\section{Screened and oscillatory solute--vacancy interaction}

\subsection{Premises and conventions}

A substitutional solute and a vacancy sit a distance $r$ apart in a metal whose ions carry valence $Z$. The solute has valence $Z+\Delta Z$. The host is replaced by a free-electron gas of density $n_0$ in a uniform neutralising background, at zero temperature. Relative to this host the solute is a point charge $+\Delta Z\,e$ and the vacancy a point charge $-Ze$, with $e>0$. Energies are counted from the bottom of the band. The Fermi wave number and Fermi energy are
\begin{equation}
k_F=(3\pi^2 n_0)^{1/3},\qquad E_F=\frac{\hbar^2k_F^2}{2m}.
\label{eq:fermi}
\end{equation}
The crystal is large enough to act as an electron reservoir, so $E_F$ is held fixed. The interaction energy $E(r)$ is the energy of the pair minus that of the two defects at infinite separation; a negative value means attraction.

Two sets of further premises are treated in turn. The first is a local, linear response of the electrons, which gives an exponentially screened interaction. The second is independent electrons that fill sharply defined states up to $k_F$ and scatter from two fixed potentials, which gives an oscillating tail.

\subsection{Local linear screening}

Let $\varphi(\mathbf r)$ be the electrostatic potential. An electron has potential energy $-e\varphi$. In the Thomas--Fermi approximation the local kinetic energy at the top of the filled states is $E_F+e\varphi$, and the density varies as its power $3/2$:
\begin{equation}
n=n_0\left(1+\frac{e\varphi}{E_F}\right)^{3/2}
\simeq n_0+\frac{3n_0}{2E_F}\,e\varphi .
\label{eq:linear}
\end{equation}
The linear form is now taken as the response at every point. For a point charge $Q_1e$ at the origin, Poisson's equation reads
\begin{equation}
\nabla^2\varphi=-\frac{e}{\varepsilon_0}\left[Q_1\delta(\mathbf r)-(n-n_0)\right].
\end{equation}
Inserting Eq.~\eqref{eq:linear} gives
\begin{equation}
(\nabla^2-q^2)\varphi=-\frac{Q_1e}{\varepsilon_0}\,\delta(\mathbf r),\qquad
q^2=\frac{3n_0e^2}{2\varepsilon_0E_F}=\frac{4k_F}{\pi a_0},
\label{eq:q}
\end{equation}
where $a_0=4\pi\varepsilon_0\hbar^2/(me^2)$ is the Bohr radius. The last form follows from $n_0=k_F^3/(3\pi^2)$.

Away from the origin, spherical symmetry turns this into $(r\varphi)''=q^2(r\varphi)$. The decaying solution is $r\varphi=C e^{-qr}$. Close to the origin the flux of $-\nabla\varphi$ through a small sphere tends to $4\pi C$ and must equal $Q_1e/\varepsilon_0$. Hence
\begin{equation}
\varphi_1(r)=\frac{Q_1e}{4\pi\varepsilon_0}\,\frac{e^{-qr}}{r}.
\label{eq:yukawa}
\end{equation}

To find the energy, let the second charge grow as $\lambda Q_2e$ with $\lambda$ from 0 to 1, while the electrons stay in equilibrium. Their energy functional is stationary with respect to the density, so the derivative of the energy with respect to $\lambda$ comes from the explicit dependence on the charge. It equals $Q_2e$ times the potential at the second site, without that charge's own Coulomb field. By linearity this potential is $\varphi_1(r)$ plus a term from the screening cloud of the second charge itself. The latter does not depend on $r$ and cancels when the isolated defects are subtracted. Integration over $\lambda$ leaves $E=Q_2e\,\varphi_1(r)$. With $Q_1=-Z$ for the vacancy and $Q_2=\Delta Z$ for the solute,
\begin{equation}
\boxed{E(r)=-\frac{\Delta Z\,Z\,e^2}{4\pi\varepsilon_0}\,\frac{e^{-qr}}{r}}
\label{eq:lazarus}
\end{equation}
This is the Lazarus--LeClaire form. A solute of higher valence than the host is attracted to the vacancy at every distance, in proportion to $\Delta Z$.

\subsection{Two scatterers in a sharply filled band}

Now let independent electrons move in the sum of two fixed, spherically symmetric potentials $V_1$ and $V_2$ of finite range. Each includes the screening charge of its defect, so that each defect is neutral as a whole. The potentials do not overlap, and $E(r)$ is the part of the electrons' grand potential that depends on $r$. Neither potential has a bound state or a resonance at zero energy, and the scattering amplitudes are smooth functions of the wave number $k$.

\paragraph{Counting states.} Let $H_0$ be the kinetic energy, $V=V_1+V_2$, and $G_0=(\mathcal E-H_0)^{-1}$ at energy $\mathcal E+i0$. The density of states per spin is $-\pi^{-1}\,\mathrm{Im}\,\mathrm{Tr}\,(\mathcal E-H)^{-1}$. Since $\mathrm{Tr}\,(\mathcal E-H)^{-1}=\partial_{\mathcal E}\ln\det(\mathcal E-H)$, the potentials change the number of states per spin below $\mathcal E$ by
\begin{equation}
\Delta N(\mathcal E)=-\frac1\pi\,\mathrm{Im}\ln\det(1-VG_0).
\label{eq:lloyd}
\end{equation}
As $V$ vanishes outside the two regions, the determinant reduces to blocks on these regions. Let $G_{ij}$ be the part of $G_0$ that leads from region $j$ to region $i$, and define $t_i=(1-V_iG_{ii})^{-1}V_i$. Then
\begin{equation}
\begin{pmatrix}1-V_1G_{11}&-V_1G_{12}\\-V_2G_{21}&1-V_2G_{22}\end{pmatrix}
=\begin{pmatrix}1-V_1G_{11}&0\\0&1-V_2G_{22}\end{pmatrix}
\begin{pmatrix}1&-t_1G_{12}\\-t_2G_{21}&1\end{pmatrix}.
\label{eq:block}
\end{equation}
The first factor describes the isolated defects. The second contains the interaction, and its determinant is
\begin{equation}
D=\det(1-t_1G_{12}t_2G_{21}).
\end{equation}

\paragraph{Large separation.} Place defect 1 at the origin and defect 2 at $r\mathbf n$, with $\mathbf n$ a unit vector. Let $\mathbf x$ and $\mathbf y$ be positions measured from the respective centres. The free propagator is $-(m/2\pi\hbar^2)\,e^{ikd}/d$ at distance $d$, and for $r$ much larger than the ranges $d\simeq r+\mathbf n\cdot\mathbf y-\mathbf n\cdot\mathbf x$. To leading order in $1/r$,
\begin{equation}
G_{12}(\mathbf x,\mathbf y)=G_{21}(\mathbf y,\mathbf x)\simeq
-\frac{m}{2\pi\hbar^2}\,\frac{e^{ikr}}{r}\,
e^{-ik\mathbf n\cdot\mathbf x}\,e^{ik\mathbf n\cdot\mathbf y}.
\label{eq:far}
\end{equation}
This is a product of a function of $\mathbf x$ and a function of $\mathbf y$. The operator $t_1G_{12}t_2G_{21}$ therefore has rank one, and $D$ is one minus its trace. In the trace each $t_j$ stands between plane waves of opposite direction.

The scattering amplitude is defined by the outgoing wave $f(\theta)e^{ikr}/r$ that accompanies an incident plane wave of unit amplitude. It equals $-m/(2\pi\hbar^2)$ times the matrix element of $t$ between such plane waves. With $f_j(k)$ denoting the amplitude for backscattering, $\theta=\pi$,
\begin{equation}
D\simeq 1-f_1(k)f_2(k)\,\frac{e^{2ikr}}{r^2}.
\label{eq:D}
\end{equation}
The phase $2kr$ is that of one round trip between the defects. For large $r$ the logarithm may be expanded, and the interaction part of $\Delta N$ is
\begin{equation}
N_{\rm int}(k)\simeq\frac{1}{\pi r^2}\,\mathrm{Im}\left[f_1(k)f_2(k)e^{2ikr}\right].
\label{eq:nint}
\end{equation}

\paragraph{Energy.} The grand potential at zero temperature is the sum of $\mathcal E-E_F$ over occupied states. With two spins and an integration by parts, whose boundary terms vanish,
\begin{equation}
E(r)=2\int^{E_F}(\mathcal E-E_F)\,\frac{dN_{\rm int}}{d\mathcal E}\,d\mathcal E
=-2\int_0^{k_F}N_{\rm int}(k)\,\frac{\hbar^2k}{m}\,dk .
\end{equation}
Inserting Eq.~\eqref{eq:nint} gives
\begin{equation}
E(r)\simeq-\frac{2\hbar^2}{\pi m r^2}\,\mathrm{Im}\int_0^{k_F}k\,f_1(k)f_2(k)\,e^{2ikr}\,dk .
\label{eq:Eint}
\end{equation}
One more integration by parts isolates the leading term:
\begin{equation}
\int_0^{k_F}k f_1f_2\,e^{2ikr}dk=\frac{k_F f_1(k_F)f_2(k_F)}{2ir}\,e^{2ik_Fr}+O(r^{-2}).
\end{equation}
The lower limit drops out because of the factor $k$. The upper limit survives because the filling stops abruptly at $k_F$. Corrections to Eq.~\eqref{eq:far} and the higher terms of the logarithm carry further powers of $1/r$ and do not affect this order. Write $f_j(k_F)=|f_j|e^{i\phi_j}$. Since $\mathrm{Im}(w/i)=-\mathrm{Re}\,w$ for any complex $w$, the result is
\begin{equation}
\boxed{E(r)\simeq\frac{2E_F}{\pi}\,k_F^2|f_1f_2|\,
\frac{\cos(2k_Fr+\phi_1+\phi_2)}{(k_Fr)^3}}
\label{eq:blandin}
\end{equation}
This is the Blandin--D\'eplant\'e form, the leading term for large $r$ under the stated premises.

\subsection{Weak scatterers and the link between the two forms}

For weak contact potentials of strength $v_j$ (energy times volume), first-order scattering gives the real amplitude $f_j=-mv_j/(2\pi\hbar^2)$. The phases $\phi_j$ are then 0 or $\pi$. Other phases thus come from scattering beyond first order. Equation~\eqref{eq:Eint} becomes $E=v_1v_2\chi(r)$ with
\begin{equation}
\chi(r)=-\frac{m}{2\pi^3\hbar^2r^2}\int_0^{k_F}k\sin(2kr)\,dk .
\end{equation}
Carrying out the $k$ integral and then integrating over a sphere of radius $\rho$ gives
\begin{equation}
\int_0^{\rho}4\pi r^2\chi(r)\,dr=-\frac{mk_F}{\pi^2\hbar^2}
\left[1-\frac{\sin(2k_F\rho)}{2k_F\rho}\right].
\label{eq:sum}
\end{equation}
As $\rho\to\infty$ the right side tends to $-mk_F/(\pi^2\hbar^2)=-3n_0/(2E_F)$. This is the response to a uniform potential, with the same coefficient as in Eq.~\eqref{eq:linear}. Local screening replaces $\chi(r)$ by a contact response of this total strength, and thereby removes the oscillation.

\subsection{Closing the tail with phase shifts}

The partial-wave expansion of the backscattering amplitude is
\begin{equation}
f(k)=\frac1k\sum_l(2l+1)(-1)^l e^{i\delta_l}\sin\delta_l .
\label{eq:partial}
\end{equation}
Friedel's sum rule, which holds when the conduction electrons neutralise an excess charge $Q$, requires
\begin{equation}
Q=\frac2\pi\sum_l(2l+1)\,\delta_l(k_F).
\end{equation}
As a model, let $\delta_0=\delta_1=\delta$ at $k_F$ and let all higher shifts vanish. The sum rule then gives $\delta=\pi Q/8$, and Eq.~\eqref{eq:partial} gives $k_Ff=-2e^{i\delta}\sin\delta$. With $Q=\Delta Z$ for the solute and $Q=-Z$ for the vacancy, Eq.~\eqref{eq:blandin} becomes
\begin{equation}
E(r)\simeq-\frac{8E_F}{\pi}\,
\sin\frac{\pi\Delta Z}{8}\,\sin\frac{\pi Z}{8}\,
\frac{\cos\left[2k_Fr+\pi(\Delta Z-Z)/8\right]}{(k_Fr)^3}.
\label{eq:model}
\end{equation}
The solute's valence enters both the amplitude and the phase, so this energy is not proportional to $\Delta Z$.

\subsection{Numerical illustration: Cd, In, Sn and Sb beside a vacancy in Ag}

Silver is represented by a model fcc metal with an assumed lattice parameter $a=0.41$~nm and an assumed valence $Z=1$. The solutes Cd, In, Sn and Sb are assigned the assumed excess valences $\Delta Z=1$, $2$, $3$ and $4$. The results below belong to this model.

With four atoms per cubic cell, $n_0=4Z/a^3=58.0$~nm$^{-3}$. Equation~\eqref{eq:fermi} gives $k_F=12.0$~nm$^{-1}$ and $E_F=5.47$~eV, and Eq.~\eqref{eq:q} gives $q=17.0$~nm$^{-1}$. A solute next to the vacancy is at $r_1=a/\sqrt2=0.290$~nm, where $qr_1=4.92$. The screened energy follows from Eq.~\eqref{eq:lazarus}.

The oscillating tail is evaluated farther out, at $r_5=5r_1=1.45$~nm along a close-packed row, where $k_Fr_5=17.4$. The leading term, Eq.~\eqref{eq:model}, is used there.

\begin{center}
\begin{tabular}{lccc}
\hline
Solute & $\Delta Z$ & Eq.~\eqref{eq:lazarus} at $r_1$ (meV) & Eq.~\eqref{eq:model} at $r_5$ (meV)\\
\hline
Cd & $1$ & $-36.2$ & $0.384$\\
In & $2$ & $-72.4$ & $0.610$\\
Sn & $3$ & $-109$ & $0.545$\\
Sb & $4$ & $-145$ & $0.227$\\
\hline
\end{tabular}
\end{center}

Linear screening binds all four solutes to the neighbouring vacancy, in the ratio of their excess valences. At $r_5$ the leading oscillatory term is repulsive for all four and largest for In. For Cd its magnitude exceeds that of the screened energy, Eq.~\eqref{eq:lazarus}, at the same distance $r_5$; the common logarithm of their ratio is $7.3$. In this model the interaction thus changes from attraction at $r_1$, as given by linear screening, to repulsion at $r_5$, as given by the sharp Fermi surface.

The oscillations shift towards smaller $r$ as the solute's excess valence rises from Cd to Sb. The curves show the leading term, Eq.~\eqref{eq:model}, against distance for the four solutes, with $a=0.41$~nm and $Z=1$ held fixed. At $r_5$ all four are past a maximum, and the curve for Sb has already fallen below the other three, although its oscillation has the largest amplitude.

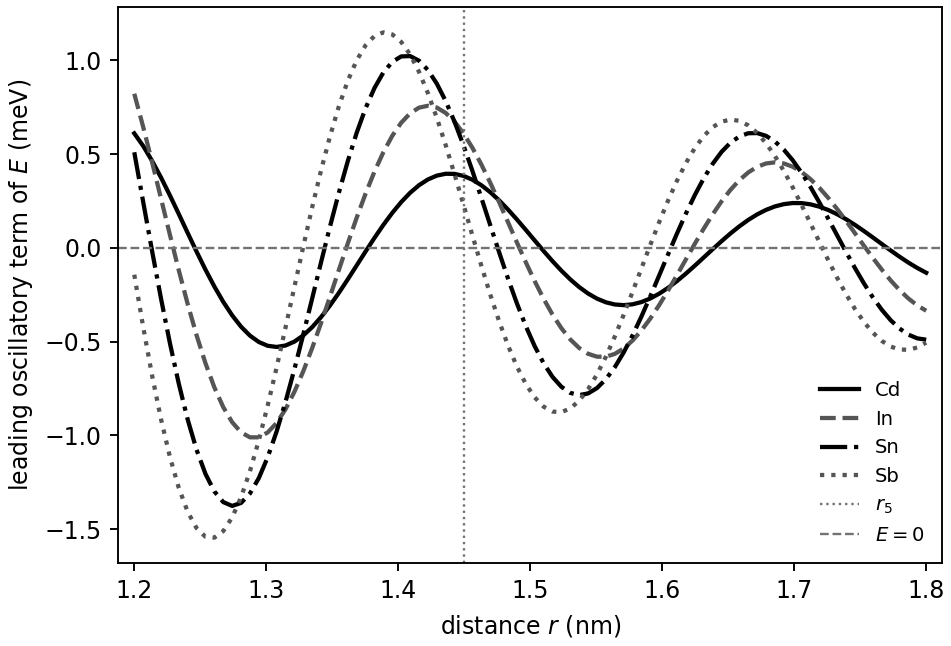

